# Interstitial diffusivity reduced by reversible traps

**Student:** A self-interstitial jumps from site to site with diffusivity $D_I$. A trap somewhere else in the crystal leaves those jumps alone. Why should traps change the diffusivity at all?

**Lecturer:** Because two different coefficients are called diffusivity. One is $D_I$, which links the flux to the gradient of the *free* interstitials. The other says how fast a profile spreads when part of the population is held in traps. The first stays as it is, and the second is what we derive. Here are the premises.

1. Free interstitials have density $C_I$ and flux $\mathbf J=-D_I\nabla C_I$, with $D_I$ constant. There is no drift, and the temperature $T$ is uniform.
2. Traps are immobile. Their density $C_T$, filled and empty together, is uniform and constant. Each trap holds at most one interstitial, and a bound interstitial does not move. The bound density is $C_B$.
3. Interstitials are neither created nor destroyed in the volume considered: no recombination with vacancies, no clusters, no internal sinks.
4. Capture and release are in local equilibrium: at each point and time, $C_B$ has the value that belongs to the local $C_I$.
5. Free interstitials occupy a small fraction of their $N_s$ sites per volume, $C_I\ll N_s$. Apart from binding to a trap and the exclusion of double occupancy, interstitials do not interact.

## How many interstitials are bound?

**Student:** Premise 4 says that $C_B$ "belongs to" $C_I$. You still owe me the relation.

**Lecturer:** We get it by minimising the free energy in a small volume at fixed total density

$$S=C_I+C_B .$$

Take the energy of a free interstitial as zero and that of a bound one as $-E_b$, so that $E_b>0$ means attraction. Call $E_b$ an *effective* binding energy: it is a free-energy difference at the temperature $T$, and so includes the vibrational entropy and the number of equivalent bound configurations.

Placing $n$ particles on $N$ sites, both per volume, gives by Stirling's formula the configurational entropy $-k_B\,g(n,N)$ per volume, with

$$g(n,N)=n\ln\frac nN+(N-n)\ln\!\left(1-\frac nN\right),\qquad \frac{\partial g}{\partial n}=\ln\frac{n}{N-n}.$$

The free energy per volume is therefore

$$f(C_B)=-E_bC_B+k_BT\,\big[g(S-C_B,N_s)+g(C_B,C_T)\big].$$

Moving an interstitial into a trap raises $C_B$ and lowers $C_I=S-C_B$ by the same amount, so

$$\frac{\partial f}{\partial C_B}=-E_b+k_BT\left[\ln\frac{C_B}{C_T-C_B}-\ln\frac{C_I}{N_s-C_I}\right]=0 .$$

**Student:** That is a stationary point. It could be a maximum.

**Lecturer:** The second derivative of $g$ is $1/n+1/(N-n)>0$. Both terms in $g$ are thus convex in $C_B$, the binding term is linear, and the stationary point is the minimum. Exponentiate and use $C_I\ll N_s$ to replace $N_s-C_I$ by $N_s$:

$$\frac{C_B}{C_T-C_B}=K C_I,\qquad K=\frac{1}{N_s}\,e^{E_b/k_BT}. \tag{1}$$

$K$ has the dimension of a volume, so $KC_I$ is a pure number. Solving (1) for the bound density gives

$$C_B=\frac{C_T\,K C_I}{1+K C_I}. \tag{2}$$

The filled fraction of the traps is $KC_I/(1+KC_I)$. It equals one half at $C_I=1/K$.

## From conservation to the diffusivity

**Student:** Now you will write Fick's second law for $C_I$ and add a trapping term.

**Lecturer:** I can avoid the trapping term by counting all interstitials. Capture and release exchange free and bound ones but leave $S$ unchanged. By premise 3, $S$ in a volume changes through the flux across its surface, and by premise 2 this flux is carried by the free ones:

$$\frac{\partial}{\partial t}\left(C_I+C_B\right)=-\nabla\!\cdot\mathbf J=D_I\nabla^2C_I. \tag{3}$$

Local equilibrium makes $C_B$ a function of $C_I$, so the chain rule gives

$$\frac{\partial C_B}{\partial t}=\frac{dC_B}{dC_I}\,\frac{\partial C_I}{\partial t}.$$

Differentiate (2) with the quotient rule:

$$\frac{dC_B}{dC_I}=C_TK\,\frac{(1+KC_I)-KC_I}{(1+KC_I)^2}=\frac{KC_T}{(1+KC_I)^2}. \tag{4}$$

Insert this in (3) and divide by the bracket in front of $\partial C_I/\partial t$:

$$\frac{\partial C_I}{\partial t}=D_{\rm eff}(C_I)\,\nabla^2C_I,\qquad
\boxed{D_{\rm eff}=\frac{D_I}{1+\dfrac{KC_T}{(1+KC_I)^2}}} \tag{5}$$

**Student:** I object. $D_{\rm eff}$ depends on $C_I$, and $C_I$ depends on position. A diffusivity that varies in space belongs inside the divergence, and yours stands outside the Laplacian.

**Lecturer:** The place depends on which density you follow. For the free density it stands outside, as (5) shows. Moving it inside would change the equation, because

$$\nabla\!\cdot(D_{\rm eff}\nabla C_I)=D_{\rm eff}\nabla^2C_I+\frac{dD_{\rm eff}}{dC_I}\,|\nabla C_I|^2 .$$

For the total density it stands inside. From (4),

$$\frac{dS}{dC_I}=1+\frac{KC_T}{(1+KC_I)^2}>0,$$

so $S$ increases with $C_I$ and the relation can be inverted. Since $C_T$ is uniform, $\nabla S=(dS/dC_I)\nabla C_I$, and the flux becomes

$$\mathbf J=-D_I\nabla C_I=-\frac{D_I}{dS/dC_I}\,\nabla S=-D_{\rm eff}\nabla S .$$

Conservation then reads

$$\frac{\partial S}{\partial t}=\nabla\!\cdot\left(D_{\rm eff}\nabla S\right). \tag{6}$$

So $D_{\rm eff}$ is the diffusivity of the total interstitial density in Fick's ordinary sense: flux divided by the negative gradient of $S$.

## Why the square?

**Student:** I would have argued faster. An interstitial moves while it is free, so I multiply $D_I$ by the free fraction $C_I/S$. With (2) that gives

$$D_I\frac{C_I}{S}=\frac{D_I}{1+\dfrac{KC_T}{1+KC_I}} .$$

I get one power of $1+KC_I$, and you get two.

**Lecturer:** Your factor is the ratio $C_I/S$. The flux in (6) needs the slope $dC_I/dS$. A gradient compares neighbouring points, so what counts is how an *added* interstitial divides between free and bound. Compare the two:

$$\frac{C_B}{C_I}=\frac{KC_T}{1+KC_I},\qquad \frac{dC_B}{dC_I}=\frac{1}{1+KC_I}\,\frac{C_B}{C_I}.$$

The extra factor $1/(1+KC_I)$ is the fraction of traps still empty. Partly filled traps take up less of an addition than their present content suggests, so for $C_I>0$ the slope gives the larger diffusivity.

**Student:** When do the two agree?

**Lecturer:** When the traps are nearly empty. For $KC_I\to0$ both expressions tend to

$$D_{\rm eff}\to\frac{D_I}{1+KC_T}\qquad(KC_I\ll1). \tag{7}$$

In the opposite limit, $KC_I\to\infty$ at fixed $KC_T$, the traps are full and (5) returns $D_I$.

**Student:** So (7) holds when interstitials are scarcer than traps, $C_I\ll C_T$.

**Lecturer:** That is a different condition. "Dilute" here means $C_I\ll1/K$. If $KC_T\gg1$, then $1/K\ll C_T$, and a free density equal to $1/K$ is far below $C_T$ although it fills half the traps. Equation (5) then has $KC_T/4$ where (7) has $KC_T$.

## Does a steady flux slow down too?

**Student:** Then a membrane full of traps should also pass a smaller steady flux.

**Lecturer:** Test it. Hold $C_I$ at $C_a$ on one face of a layer of thickness $L$ and at $C_b$ on the other. In the steady state the left side of (3) vanishes, $C_I$ is linear in position, and

$$J=D_I\,\frac{C_a-C_b}{L}.$$

Neither $K$ nor $C_T$ appears.

**Student:** But (6) contains the smaller $D_{\rm eff}$.

**Lecturer:** It also contains the larger gradient of $S$. Integrating the flux across the layer gives

$$JL=\int_{S_b}^{S_a}D_{\rm eff}\,dS=\int_{C_b}^{C_a}D_I\,dC_I=D_I(C_a-C_b),$$

where $S_a$ and $S_b$ are the total densities at the two faces. The two descriptions agree. Traps slow the changes of a profile, because they must be filled or emptied along with it. Once the profile is steady, each trap releases as many interstitials as it captures.

## Is local equilibrium allowed?

**Student:** You assumed that traps follow $C_I$ without delay. Strong binding means slow release, so I don't grant premise 4 for free.

**Lecturer:** Then let us derive a condition for it in the dilute case. Give capture a coefficient $k_f$ and release a rate $k_r$:

$$\frac{\partial C_B}{\partial t}=k_fC_I(C_T-C_B)-k_rC_B .$$

Setting this to zero must reproduce (1), so $k_r=k_f/K$. For nearly empty traps, replace $C_T-C_B$ by $C_T$. The equations are then linear, and deviations $c$ and $b$ of the free and bound densities from a uniform equilibrium obey them as well. Let both vary as $\sin(qx)\,e^{-\lambda t}$, and write $p=D_Iq^2$, $\alpha=k_fC_T$ and $\beta=k_r$. Then

$$(p+\alpha-\lambda)\,c=\beta b,\qquad(\beta-\lambda)\,b=\alpha c .$$

A nonzero solution requires $(p+\alpha-\lambda)(\beta-\lambda)=\alpha\beta$, that is

$$\lambda^2-(p+\alpha+\beta)\lambda+\beta p=0 .$$

The discriminant is $(p+\alpha-\beta)^2+4\alpha\beta>0$. Both roots are real, and since their sum and product are positive, both are positive. The smaller one is

$$\lambda=\frac{2\beta p}{p+\alpha+\beta+\sqrt{(p+\alpha+\beta)^2-4\beta p}} . \tag{8}$$

**Student:** I see no $D_{\rm eff}$ in that.

**Lecturer:** Expand (8) for small $p$:

$$\lambda=\frac{\beta p}{\alpha+\beta}\left[1-\frac{\alpha p}{(\alpha+\beta)^2}+\dots\right]. \tag{9}$$

Since $\alpha/\beta=KC_T$, the leading term is $D_Iq^2/(1+KC_T)$. This is the decay rate of the sine profile under (7), now obtained without premise 4. The other root tends to $\alpha+\beta$ as $p\to0$: it is the rate at which the traps come to terms with the free interstitials. The condition $p\ll\alpha+\beta$ makes the correction in (9) small, because $\alpha<\alpha+\beta$.

**Student:** So slow release alone does not ruin local equilibrium?

**Lecturer:** No. The rate to compare with $p$ is the sum of capture and release, and a large trap density raises the capture part.

## Numbers for a model of Czochralski silicon

**Student:** Put in an effective binding energy and an annealing temperature.

**Lecturer:** Take 900 °C. The zero of the Celsius scale lies at 273.15 K, so $T=$ 1173.15 K. The material is a model of Czochralski silicon with these assumed parameters:

- effective binding energy $E_b=$ 2 eV
- site density $N_s=$ 5 × 10²² cm⁻³
- trap density $C_T=$ 10¹⁶ cm⁻³
- free diffusivity $D_I=$ 10⁻⁶ cm²/s
- capture coefficient $k_f=$ 4 × 10⁻¹³ cm³/s

Equation (1) gives $K=$ 7.81 × 10⁻¹⁵ cm³. The traps are half full at $1/K=$ 1.28 × 10¹⁴ cm⁻³, and $KC_T=$ 78.1. The dilute result (7) is $D_{\rm eff}=$ 1.26 × 10⁻⁸ cm²/s, smaller than $D_I$ by the factor 79.1.

Now assume two free densities and compare (5) with your free-fraction estimate:

| $C_I$ (cm⁻³) | $KC_I$ | $D_{\rm eff}$ from (5) (cm²/s) | $D_IC_I/S$ (cm²/s) |
|---|---|---|---|
| 10¹² | 0.00781 | 1.28 × 10⁻⁸ | 1.27 × 10⁻⁸ |
| 10¹⁴ | 0.781 | 3.90 × 10⁻⁸ | 2.23 × 10⁻⁸ |

**Student:** In the second row my estimate is too low, although $C_I$ is still far below $C_T$.

**Lecturer:** There the filled fraction is 0.439, so the traps are no longer nearly empty. The ratio of the correct value to yours is 1.75.

The diffusivity, once from (5) and once from your free-fraction estimate, is plotted against the free density $C_I$, with 900 °C, $E_b=$ 2 eV, $N_s=$ 5 × 10²² cm⁻³, $C_T=$ 10¹⁶ cm⁻³ and $D_I=$ 10⁻⁶ cm²/s held fixed. Both curves start at the dilute value (7) and approach $D_I$ when the traps are full, but (5) rises at lower $C_I$. At $C_I=1/K$, where the traps are half full, (5) already lies well above the dilute value.

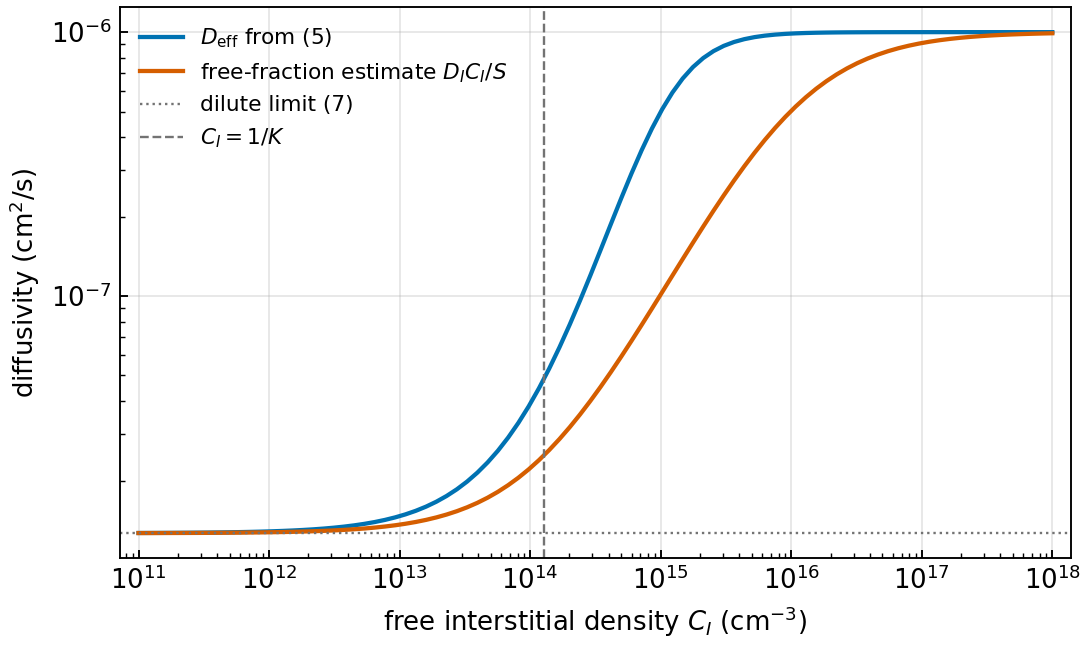

**Student:** And the delay of the traps?

**Lecturer:** Consider a layer of thickness $L=$ 0.001 cm whose faces hold the free density fixed, in the dilute limit. The slowest sine profile that vanishes at both faces has $q=\pi/L$. Without traps it decays with the time constant $L^2/(\pi^2D_I)=$ 0.101 s. With traps in local equilibrium, the time constant is $L^2(1+KC_T)/(\pi^2D_I)=$ 8.019 s. The root (8), which allows for the delay, gives 8.038 s. The correction term in (9) is 0.0024, so for this model layer premise 4 changes the decay rate by less than one percent, while the traps lengthen the decay by the factor $1+KC_T=$ 79.1.